\section*{Exposure integral for a tapered or bowed hole}

A hole of circular cross-section has diameter $d(x)$ at depth $x$, with its mouth at $x=0$ and its floor at $x=L$. The goal is the dose $Ft$ that saturates its wall in one self-limiting half-cycle. Here $F$ is the number of precursor molecules striking unit area per unit time at the mouth, and $t$ is the exposure time.

\subsection*{Premises}

\begin{enumerate}
\item The diameter varies slowly: $|d'(x)|\ll 1$, and $d$ changes little over an axial distance $d$. A ring of wall between $x$ and $x+dx$ then has area $\pi d(x)\,dx$.
\item Molecules collide with the wall alone. An unbound molecule leaves the wall with the cosine distribution of directions and with thermal speeds at the common temperature $T$ of gas and wall.
\item Saturated wall holds $\sigma$ precursor molecules per unit area and binds no more. Bare wall binds arriving molecules within an axial distance short compared with the coated depth. By-products do not bind.
\item The hole is deep, $L\gg d$. In this limit the gas density at $x=0$ is set equal to the outside density $n_0$, the sites on the floor are not counted, and the diffusion law is applied from the start of coating.
\item $F$ is constant in time, and the gas stored in the hole is neglected against the molecules bound to its wall.
\end{enumerate}

With mean thermal speed $\bar v$, kinetic theory gives
\begin{equation}
F=\frac{n_0\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_{\mathrm B}T}{\pi m}},
\label{eq:flux}
\end{equation}
where $m$ is the molecular mass.

\subsection*{Step 1: How fast does a molecule diffuse?}

Take first a long tube of uniform diameter $d$ with saturated walls. A molecule makes a chain of straight flights from wall to wall.

\textbf{Predict:} which two averages over a single flight fix the diffusion coefficient?

They are the mean square axial displacement $\langle z^2\rangle$ and the mean duration $\tau$. Successive flights are independent, and their mean axial displacement is zero by symmetry. Over a long time $t'$ there are about $t'/\tau$ flights, so the variance of position grows as $\langle z^2\rangle t'/\tau$. Setting this equal to $2Dt'$ gives $D=\langle z^2\rangle/(2\tau)$.

Let $\alpha$ be the angle between the flight and the tube axis, and $\varphi$ the azimuth about that axis, measured from the inward normal. The cosine of the angle to the normal is $\sin\alpha\cos\varphi$, so the probability of a direction is
\begin{equation}
dP=\frac{\sin\alpha\cos\varphi}{\pi}\,\sin\alpha\,d\alpha\,d\varphi,
\qquad 0<\alpha<\pi,\quad -\frac{\pi}{2}<\varphi<\frac{\pi}{2}.
\end{equation}
Projected on the cross-section, the flight is a chord of length $d\cos\varphi$. Its full length is therefore $\ell=d\cos\varphi/\sin\alpha$, and its axial displacement is $z=\ell\cos\alpha$. The averages are
\begin{equation}
\langle \ell\rangle=\frac{d}{\pi}\int_0^{\pi}\sin\alpha\,d\alpha\int_{-\pi/2}^{\pi/2}\cos^2\varphi\,d\varphi=d,
\end{equation}
\begin{equation}
\langle z^2\rangle=\frac{d^2}{\pi}\int_0^{\pi}\cos^2\alpha\,d\alpha\int_{-\pi/2}^{\pi/2}\cos^3\varphi\,d\varphi
=\frac{d^2}{\pi}\cdot\frac{\pi}{2}\cdot\frac43=\frac{2d^2}{3}.
\end{equation}

Molecules leaving the wall have speeds distributed as $v^3e^{-mv^2/2k_{\mathrm B}T}$, since a thermal flux weights the Maxwell distribution with one more power of $v$. Hence
\begin{equation}
\left\langle\frac1v\right\rangle=
\frac{\int_0^\infty v^2e^{-mv^2/2k_{\mathrm B}T}\,dv}{\int_0^\infty v^3e^{-mv^2/2k_{\mathrm B}T}\,dv}=\frac{1}{\bar v}.
\end{equation}
Speed and direction are independent, so $\tau=\langle\ell\rangle\langle1/v\rangle=d/\bar v$. The result is the Knudsen diffusion coefficient
\begin{equation}
D=\frac{2d^2/3}{2d/\bar v}=\frac{d\,\bar v}{3}.
\label{eq:D}
\end{equation}

\subsection*{Step 2: What current flows in a tapered hole?}

\textbf{Predict:} with which power of the diameter does the molecular current grow, at a given density gradient?

Because $d$ varies slowly, each short section acts as a uniform tube of the local diameter. The driving gradient is that of the density $n$, because a uniform density at uniform temperature is equilibrium and carries no current, whatever the taper. The number of molecules crossing depth $x$ per unit time is
\begin{equation}
J=-\frac{\pi d^2}{4}\cdot\frac{d\,\bar v}{3}\,\frac{dn}{dx}
=-\frac{\pi\bar v}{12}\,d(x)^3\,\frac{dn}{dx}.
\label{eq:J}
\end{equation}
The power is three: two from the cross-section and one from $D$.

\subsection*{Step 3: How much reaches the reaction front?}

By premise 3 the wall is saturated down to a front at $x=s(t)$ and bare below it. Molecules reaching the front are bound, so $n(s)=0$. Above the front nothing is bound, and by premise 5 nothing accumulates. Thus $J$ has the same value at every depth between $0$ and $s$.

\textbf{Predict:} what should be done with \eqref{eq:J} to remove the unknown profile $n(x)$?

Divide by $d^3$ and integrate from the mouth to the front. With $n(0)=n_0$ and $n(s)=0$,
\begin{equation}
n_0=\frac{12J}{\pi\bar v}\,G(s),\qquad G(s)=\int_0^s\frac{dy}{d(y)^3}.
\end{equation}
Replacing $n_0\bar v$ by $4F$ from \eqref{eq:flux} gives
\begin{equation}
J=\frac{\pi F}{3\,G(s)}.
\label{eq:Js}
\end{equation}
The speed has cancelled: at given $F$, the supply to the front depends on the shape of the hole above it.

\subsection*{Step 4: How does the front advance?}

To move from $s$ to $s+ds$, the front must fill $\sigma\pi d(s)\,ds$ sites. These molecules arrive during $dt$, so
\begin{equation}
\frac{\pi F}{3\,G(s)}\,dt=\sigma\pi\,d(s)\,ds
\quad\Longrightarrow\quad
F\,dt=3\sigma\,d(s)\,G(s)\,ds.
\end{equation}
Saturation is complete when $s=L$. Integrating, and writing $x$ for $s$,
\begin{equation}
\boxed{\,Ft=3\sigma\int_0^L d(x)\left[\int_0^x\frac{dy}{d(y)^3}\right]dx\,}
\label{eq:main}
\end{equation}

For a uniform hole the inner integral is $x/d^3$, and \eqref{eq:main} becomes $Ft=3\sigma L^2/(2d^2)$.

\subsection*{Step 5: Where does a constriction matter?}

The double integral covers all pairs with $0<y<x<L$. Taking $x$ first gives the equivalent form
\begin{equation}
Ft=3\sigma\int_0^L\frac{1}{d(y)^3}\left[\int_y^L d(x)\,dx\right]dy.
\end{equation}
The resistance of each section is thus weighted by the wall area still to be coated beyond it.

Now narrow a uniform hole from $d$ to $\beta d$, with $0<\beta<1$, over a length $w$ starting at depth $c$. Let $d\ll w\ll L$, and let the ends of the throat be smoothed over lengths long compared with $d$ but short compared with $w$.

\textbf{Predict:} does such a throat raise the dose at every depth?

There are two changes of first order in $w$. The throat resists the supply to the wall of length $L-c$ beyond it, and its own wall has less area to fill, fed through the length $c$ above it. Hence
\begin{equation}
\Delta(Ft)=\frac{3\sigma w}{d^2}\left[\left(\frac{1}{\beta^3}-1\right)(L-c)-(1-\beta)\,c\right].
\label{eq:throat}
\end{equation}
At the mouth, $c\to0$, the change is positive. Near the floor, $c\to L$, it is negative: the throat there lowers the dose, because it removes wall area and has almost no wall beyond it to starve. The ratio of the mouth penalty to the floor saving is
\begin{equation}
q=\frac{\beta^{-3}-1}{1-\beta}=\frac1\beta+\frac1{\beta^2}+\frac1{\beta^3}>3,
\end{equation}
and the change of sign lies at $c/L=q/(1+q)$. For a slight constriction, $\beta\to1$, this is three quarters of the depth.

\subsection*{Step 6: A linear taper}

Let $d(x)=a+(b-a)x/L$, with mouth diameter $a$ and floor diameter $b$.

\textbf{Predict:} which function, besides powers, will the outer integral produce?

The inner integral is
\begin{equation}
G(x)=\frac{L}{2(b-a)}\left[\frac1{a^2}-\frac1{d(x)^2}\right].
\end{equation}
Multiplying by $d(x)$ leaves a term $1/d(x)$, which integrates to a logarithm. With $dx=L\,dd/(b-a)$,
\begin{equation}
\int_0^L d\,G\,dx=\frac{L^2}{2(b-a)^2}\left[\frac{b^2-a^2}{2a^2}-\ln\frac ba\right].
\end{equation}
In terms of $r=b/a$ the dose is
\begin{equation}
Ft=\frac{3\sigma L^2}{2a^2}\,\Phi(r),\qquad
\Phi(r)=\frac{(r^2-1)/2-\ln r}{(r-1)^2}.
\label{eq:cone}
\end{equation}
As $r\to1$, $\Phi\to1$, which recovers the uniform hole.

\subsection*{Numerical illustration: a re-entrant hole}

A hole widens linearly from $a=$ 50 nm at its mouth to $b=$ 80 nm at its floor. The model assumes a depth of 5000 nm, a saturation density $\sigma$ of 4 molecules per nm$^2$, a precursor pressure of 10 Pa, a temperature of 500 K and a molecular mass of 100 amu. The times and doses below belong to this model.

The wall slope $d'$ is 0.00600, and $L/a$ is 100. In every slice the ratio of stored gas to wall capacity is at most $n_0b/(4\sigma)=$ 7.24 × 10⁻⁶, in keeping with premise 5.

\textbf{Predict:} will the dose lie above or below that of a uniform hole as wide as the mouth?

Here $r=$ 1.60 and $\Phi=$ 0.861, so it lies below: the lower resistance of the wider part outweighs its larger wall area. Equation \eqref{eq:cone} gives
\begin{itemize}
\item saturation dose $Ft$: 5.17 × 10⁴ molecules per nm$^2$;
\item flux $F$ from \eqref{eq:flux}, with $n_0=p/(k_{\mathrm B}T)$: 1.18 × 10⁵ molecules per nm$^2$ per second;
\item exposure time $t$: 0.438 s.
\end{itemize}

Now turn the same profile upside down, with the wide end at the mouth. The wall area and the total resistance $G(L)$ are unchanged, yet the dose becomes 2.76 × 10⁴ molecules per nm$^2$. The re-entrant hole needs 1.88 times as much, because its narrow end stands between the gas and nearly all of its wall.

The diameter of the wide end is varied in the plot of the saturation dose for both orientations, with the narrow end held at 50 nm, the depth at 5000 nm and $\sigma$ at 4 molecules per nm$^2$. Widening that end lowers both doses, but far more strongly when it is at the mouth, so the two curves separate as the taper grows.

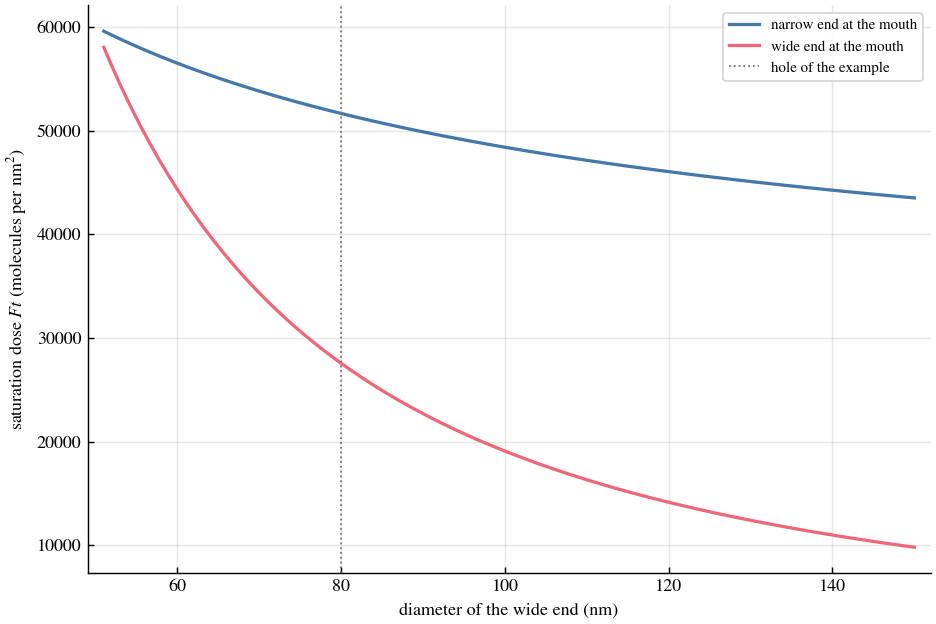

